# Second-quantised harmonic crystal and its field operators

The displacements and momenta of a harmonic crystal can be written as sums of phonon creation and annihilation operators. This page derives the expansion, shows that the canonical commutators of the atoms are equivalent to those of the modes, and obtains the diagonal Hamiltonian. Uniform translations have zero frequency and are not expressed in these operators.

## Premises and conventions

The crystal has $N$ cells at lattice vectors $\mathbf R_l$, with periodic boundary conditions. Atom $k$ of a cell has mass $M_k$, and $M_c=\sum_k M_k$. The Cartesian components of displacement and momentum, $u_\alpha(lk)$ and $p_\alpha(lk)$, are Hermitian and obey

$$[u_\alpha(lk),p_\beta(l'k')]=i\hbar\,\delta_{ll'}\delta_{kk'}\delta_{\alpha\beta},\qquad [u,u]=[p,p]=0. \tag{1}$$

The energy is expanded about equilibrium to second order and its constant term is dropped:

$$H=\sum_{lk\alpha}\frac{p_\alpha(lk)^2}{2M_k}+\frac12\sum_{lk\alpha}\sum_{l'k'\beta}\Phi_{\alpha\beta}(lk,l'k')\,u_\alpha(lk)\,u_\beta(l'k'). \tag{2}$$

The force constants $\Phi$ are real, symmetric under exchange of the two index sets, and dependent on the cells through $\mathbf R_l-\mathbf R_{l'}$. The potential energy is non-negative, and it vanishes for uniform translations and for no other displacement.

The wavevectors $\mathbf q$ are the $N$ values allowed by the boundary conditions in one Brillouin zone. The symbol $-\mathbf q$ means its representative in that zone, up to a reciprocal lattice vector. The lattice sums are

$$\sum_l e^{i(\mathbf q-\mathbf q')\cdot\mathbf R_l}=N\delta_{\mathbf q\mathbf q'},\qquad \sum_{\mathbf q}e^{i\mathbf q\cdot(\mathbf R_l-\mathbf R_{l'})}=N\delta_{ll'}. \tag{3}$$

## Step 1: eigenvectors

Define the dynamical matrix

$$D_{\alpha\beta}(kk';\mathbf q)=\frac{1}{\sqrt{M_kM_{k'}}}\sum_l\Phi_{\alpha\beta}(lk,0k')\,e^{-i\mathbf q\cdot\mathbf R_l}. \tag{4}$$

The symmetry and translation invariance of $\Phi$ make $D(\mathbf q)$ Hermitian. Its eigenvalues $\omega_{\mathbf qj}^2$ are non-negative because the potential energy is, and we take $\omega_{\mathbf qj}\ge0$. Its eigenvectors can be chosen to satisfy orthonormality and closure:

$$\sum_{k\alpha}e_\alpha^*(k;\mathbf qj)\,e_\alpha(k;\mathbf qj')=\delta_{jj'},\qquad \sum_j e_\alpha(k;\mathbf qj)\,e_\beta^*(k';\mathbf qj)=\delta_{kk'}\delta_{\alpha\beta}. \tag{5}$$

Since $\Phi$ is real, $D(-\mathbf q)=D(\mathbf q)^*$. Hence $\omega_{-\mathbf qj}=\omega_{\mathbf qj}$, and we may choose

$$e_\alpha(k;-\mathbf qj)=e_\alpha^*(k;\mathbf qj). \tag{6}$$

For a pair of distinct wavevectors, this defines the second set of eigenvectors from the first. Where $\mathbf q$ and $-\mathbf q$ are equivalent, $D$ is real and symmetric, so real eigenvectors exist.

## Step 2: mode coordinates

Define

$$Q_{\mathbf qj}=\frac1{\sqrt N}\sum_{lk\alpha}\sqrt{M_k}\,e_\alpha^*(k;\mathbf qj)\,e^{-i\mathbf q\cdot\mathbf R_l}u_\alpha(lk),\qquad P_{\mathbf qj}=\frac1{\sqrt N}\sum_{lk\alpha}\frac{e_\alpha^*(k;\mathbf qj)}{\sqrt{M_k}}\,e^{-i\mathbf q\cdot\mathbf R_l}p_\alpha(lk). \tag{7}$$

Closure and the second lattice sum invert these definitions:

$$u_\alpha(lk)=\frac{1}{\sqrt{NM_k}}\sum_{\mathbf qj}e_\alpha(k;\mathbf qj)\,e^{i\mathbf q\cdot\mathbf R_l}Q_{\mathbf qj},\qquad p_\alpha(lk)=\sqrt{\frac{M_k}{N}}\sum_{\mathbf qj}e_\alpha(k;\mathbf qj)\,e^{i\mathbf q\cdot\mathbf R_l}P_{\mathbf qj}. \tag{8}$$

By (6) and the Hermiticity of $u$ and $p$, $Q_{\mathbf qj}^\dagger=Q_{-\mathbf qj}$ and $P_{\mathbf qj}^\dagger=P_{-\mathbf qj}$.

**From atoms to modes.** Insert (1) into the commutator of (7). The mass factors cancel, and the first lattice sum followed by orthonormality gives

$$[Q_{\mathbf qj},P^\dagger_{\mathbf q'j'}]=\frac{i\hbar}{N}\sum_{lk\alpha}e_\alpha^*(k;\mathbf qj)\,e_\alpha(k;\mathbf q'j')\,e^{-i(\mathbf q-\mathbf q')\cdot\mathbf R_l}=i\hbar\,\delta_{\mathbf q\mathbf q'}\delta_{jj'}. \tag{9}$$

Also $[Q,Q]=[P,P]=0$, because these are linear combinations of $[u,u]$ and $[p,p]$.

**From modes to atoms.** Conversely, assume (9). Write $p_\beta(l'k')$ as the adjoint of its expansion (8). Then

$$[u_\alpha(lk),p_\beta(l'k')]=\frac{i\hbar}{N}\sqrt{\frac{M_{k'}}{M_k}}\sum_{\mathbf q}e^{i\mathbf q\cdot(\mathbf R_l-\mathbf R_{l'})}\sum_je_\alpha(k;\mathbf qj)\,e_\beta^*(k';\mathbf qj).$$

Closure turns the sum over $j$ into $\delta_{kk'}\delta_{\alpha\beta}$, which sets the mass ratio to one. The sum over $\mathbf q$ gives $N\delta_{ll'}$, and (1) is recovered. The vanishing commutators return by linearity.

## Step 3: the Hamiltonian in mode coordinates

For the kinetic energy, write $p_\alpha^2=p_\alpha^\dagger p_\alpha$ and insert (8). The masses cancel, and (3) and (5) leave $\frac12\sum_{\mathbf qj}P_{\mathbf qj}^\dagger P_{\mathbf qj}$.

For the potential energy, the eigenvalue equation of $D$ gives

$$\sum_{l'k'\beta}\Phi_{\alpha\beta}(lk,l'k')\,u_\beta(l'k')=\sqrt{\frac{M_k}{N}}\sum_{\mathbf qj}\omega_{\mathbf qj}^2\,e_\alpha(k;\mathbf qj)\,e^{i\mathbf q\cdot\mathbf R_l}Q_{\mathbf qj}.$$

Multiply from the left by $\frac12u_\alpha^\dagger(lk)$ and sum over $l,k,\alpha$. The same two relations yield

$$H=\frac12\sum_{\mathbf qj}\left(P_{\mathbf qj}^\dagger P_{\mathbf qj}+\omega_{\mathbf qj}^2Q_{\mathbf qj}^\dagger Q_{\mathbf qj}\right). \tag{10}$$

## Step 4: ladder operators

For each mode with $\omega_{\mathbf qj}>0$, define

$$a_{\mathbf qj}=\frac{\omega_{\mathbf qj}Q_{\mathbf qj}+iP_{\mathbf qj}}{\sqrt{2\hbar\omega_{\mathbf qj}}}. \tag{11}$$

Taking the adjoint at $-\mathbf q$ gives $a^\dagger_{-\mathbf qj}=(\omega_{\mathbf qj}Q_{\mathbf qj}-iP_{\mathbf qj})/\sqrt{2\hbar\omega_{\mathbf qj}}$. The sum and difference are

$$Q_{\mathbf qj}=\sqrt{\frac{\hbar}{2\omega_{\mathbf qj}}}\left(a_{\mathbf qj}+a^\dagger_{-\mathbf qj}\right),\qquad P_{\mathbf qj}=-i\sqrt{\frac{\hbar\omega_{\mathbf qj}}{2}}\left(a_{\mathbf qj}-a^\dagger_{-\mathbf qj}\right). \tag{12}$$

To find the commutator, use (9) and its consequence $[P_{\mathbf qj},Q^\dagger_{\mathbf q'j'}]=-i\hbar\,\delta_{\mathbf q\mathbf q'}\delta_{jj'}$. With $\omega=\omega_{\mathbf qj}$ and $\omega'=\omega_{\mathbf q'j'}$,

$$[a_{\mathbf qj},a^\dagger_{\mathbf q'j'}]=\frac{-i\omega[Q_{\mathbf qj},P^\dagger_{\mathbf q'j'}]+i\omega'[P_{\mathbf qj},Q^\dagger_{\mathbf q'j'}]}{2\hbar\sqrt{\omega\omega'}}=\delta_{\mathbf q\mathbf q'}\delta_{jj'}. \tag{13}$$

In $[a_{\mathbf qj},a_{\mathbf q'j'}]$ the two terms combine to a multiple of $(\omega-\omega')\,\delta_{\mathbf q,-\mathbf q'}\delta_{jj'}$. This vanishes because $\omega_{-\mathbf qj}=\omega_{\mathbf qj}$.

Conversely, (12) and the ladder commutators give

$$[Q_{\mathbf qj},P^\dagger_{\mathbf q'j'}]=\frac{i\hbar}{2}\sqrt{\frac{\omega'}{\omega}}\left([a_{\mathbf qj},a^\dagger_{\mathbf q'j'}]-[a^\dagger_{-\mathbf qj},a_{-\mathbf q'j'}]\right)=i\hbar\,\delta_{\mathbf q\mathbf q'}\delta_{jj'}.$$

In $[Q,Q]$ and $[P,P]$ the corresponding two terms cancel. The two sets of commutators are therefore equivalent for the modes of positive frequency.

## Step 5: uniform translations

The premise on the potential energy leaves three zero-frequency modes, all at $\mathbf q=0$. Label them by $j=x,y,z$, with

$$e_\alpha(k;0j)=\sqrt{M_k/M_c}\;\delta_{\alpha j}. \tag{14}$$

Equation (11) does not apply to them, so their Hermitian $Q_{0j}$ and $P_{0j}$ are retained. From (7), (8) and (14), their part of the displacement is

$$U_\alpha=\frac{Q_{0\alpha}}{\sqrt{NM_c}}=\frac{1}{NM_c}\sum_{lk}M_k\,u_\alpha(lk),$$

which is the displacement of the centre of mass. Their part of $p_\alpha(lk)$ is $M_kP_{0\alpha}/\sqrt{NM_c}$.

## Result

Let a prime on a sum omit the zero-frequency modes. Inserting (12) into (8) gives the field operators

$$u_\alpha(lk)=U_\alpha+{\sum_{\mathbf qj}}'\sqrt{\frac{\hbar}{2NM_k\omega_{\mathbf qj}}}\;e_\alpha(k;\mathbf qj)\,e^{i\mathbf q\cdot\mathbf R_l}\left(a_{\mathbf qj}+a^\dagger_{-\mathbf qj}\right), \tag{15}$$

$$p_\alpha(lk)=\frac{M_kP_{0\alpha}}{\sqrt{NM_c}}-i{\sum_{\mathbf qj}}'\sqrt{\frac{\hbar M_k\omega_{\mathbf qj}}{2N}}\;e_\alpha(k;\mathbf qj)\,e^{i\mathbf q\cdot\mathbf R_l}\left(a_{\mathbf qj}-a^\dagger_{-\mathbf qj}\right). \tag{16}$$

For the energy, (12) gives

$$\frac12\left(P^\dagger_{\mathbf qj}P_{\mathbf qj}+\omega_{\mathbf qj}^2Q^\dagger_{\mathbf qj}Q_{\mathbf qj}\right)=\frac{\hbar\omega_{\mathbf qj}}2\left(a^\dagger_{\mathbf qj}a_{\mathbf qj}+a_{-\mathbf qj}a^\dagger_{-\mathbf qj}\right),$$

since the products $a^\dagger a^\dagger$ and $aa$ cancel. Relabel $-\mathbf q$ as $\mathbf q$ in the second term and apply (13):

$$\boxed{H=\sum_{j=x,y,z}\frac{P_{0j}^2}{2}+{\sum_{\mathbf qj}}'\hbar\omega_{\mathbf qj}\left(a^\dagger_{\mathbf qj}a_{\mathbf qj}+\tfrac12\right)} \tag{17}$$

The canonical relations (1) are equivalent to the ladder commutators together with $[Q_{0j},P_{0j'}]=i\hbar\delta_{jj'}$, where the translation operators commute among themselves otherwise and with all $a$ and $a^\dagger$.

The primed sums alone, called $u'$ and $p'$, lack the translation part of the commutator:

$$[u'_\alpha(lk),p'_\beta(l'k')]=i\hbar\,\delta_{\alpha\beta}\left(\delta_{ll'}\delta_{kk'}-\frac{M_{k'}}{NM_c}\right). \tag{18}$$

Let $|0\rangle$ be a normalised state with $a_{\mathbf qj}|0\rangle=0$ for every primed mode. In $\langle0|u'u'^\dagger|0\rangle$, the terms $\langle0|a_{\mathbf qj}a^\dagger_{\mathbf q'j'}|0\rangle=\delta_{\mathbf q\mathbf q'}\delta_{jj'}$ survive, so

$$\langle0|u'_\alpha(lk)^2|0\rangle={\sum_{\mathbf qj}}'\frac{\hbar}{2NM_k\omega_{\mathbf qj}}\,|e_\alpha(k;\mathbf qj)|^2. \tag{19}$$

## Illustration: stretch modes of a finite gallium–nitrogen ring

Take a model chain of $N=4$ cells with period $a$, closed by periodic boundary conditions. Each cell holds a gallium atom, $M_1=$ 69.723 amu, and a nitrogen atom, $M_2=$ 14.007 amu. Atoms move along the chain, and equal springs join nearest neighbours. The spring constant is an assumed parameter, $f=$ 6 eV/Å². With one displacement component per atom there is one translation mode, and the Cartesian index is dropped.

The matrix (4) is

$$D(q)=\begin{pmatrix}2f/M_1&-f(1+e^{-iqa})/\sqrt{M_1M_2}\\-f(1+e^{iqa})/\sqrt{M_1M_2}&2f/M_2\end{pmatrix}.$$

Its trace is $2fS$ with $S=1/M_1+1/M_2$, and its determinant is $4f^2\sin^2(qa/2)/(M_1M_2)$. Therefore

$$\omega_\pm^2=f\left[S\pm\sqrt{S^2-\frac{4\sin^2(qa/2)}{M_1M_2}}\right].$$

The allowed values are $qa=0,\pm\pi/2,\pi$. The quanta are:

| $qa$ | $\hbar\omega_-$ (meV) | $\hbar\omega_+$ (meV) |
|---|---|---|
| $0$ | 0 (translation) | 65.6 |
| $\pm\pi/2$ (each) | 18.0 | 63.1 |
| $\pi$ | 26.8 | 59.8 |

Half the sum over the seven oscillators is the zero-point energy of the ring, 157 meV.

The seven oscillators of the four-cell ring lie on the continuous branches $\hbar\omega_\pm$ of an infinite chain with the same masses and the same spring constant, $f=$ 6 eV/Å². The lower branch falls to zero at $qa=0$, where the ring has its uniform translation and therefore no oscillator. The upper branch is highest there and stays above the lower one throughout the zone.

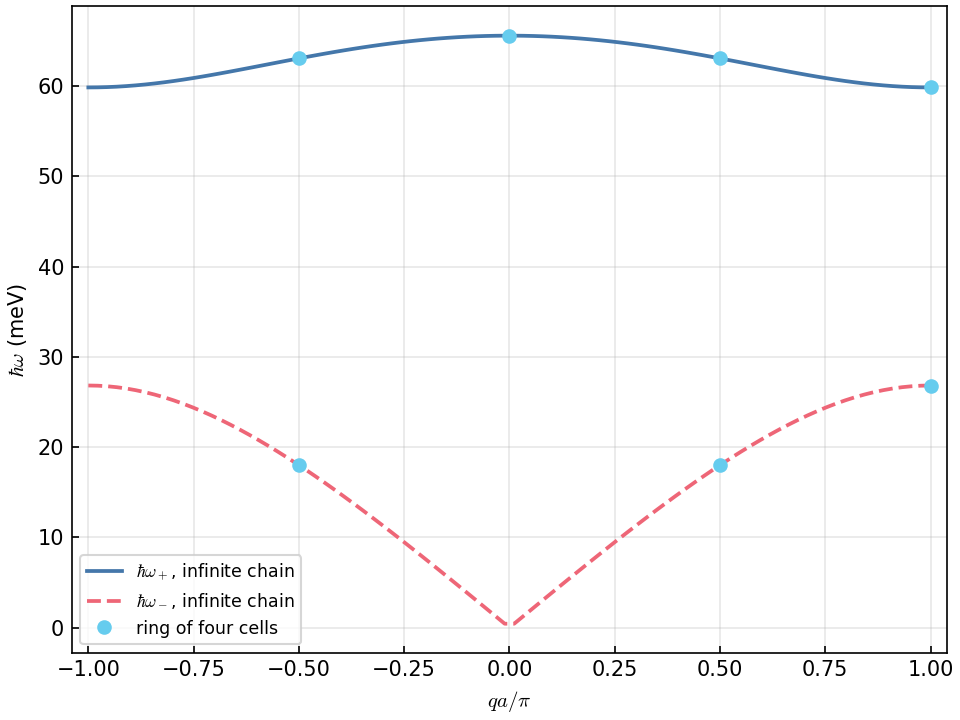

For the amplitudes, closure and the spectral decomposition of $D$ give $|e_+(k)|^2=(D_{kk}-\omega_-^2)/(\omega_+^2-\omega_-^2)$. At $qa=\pm\pi/2$ the nitrogen weight in the upper branch is $g=$ 0.892, and in the lower branch it is $1-g$. At $qa=0$ the upper-branch weight is $M_1/M_c$. At $qa=\pi$ the matrix is diagonal, and nitrogen moves in the upper branch with weight 1. Equation (19) becomes

$$\langle0|u'(\mathrm N)^2|0\rangle=\frac{\hbar}{8M_2}\left[\frac{M_1/M_c}{\omega_+(0)}+2\left(\frac{g}{\omega_+(\pi/2)}+\frac{1-g}{\omega_-(\pi/2)}\right)+\frac1{\omega_+(\pi)}\right],$$

where the arguments are values of $qa$. Its square root is 0.0510 Å. Exchanging the weights and masses gives 0.0327 Å for gallium, which is smaller. Both amplitudes are measured relative to the centre of mass.

Finally, (18) gives $[u',p']/(i\hbar)=$ 0.958 for a nitrogen atom and 0.792 for a gallium atom. Adding the translation part, $M_k/(4M_c)$, restores the value 1 in both cases.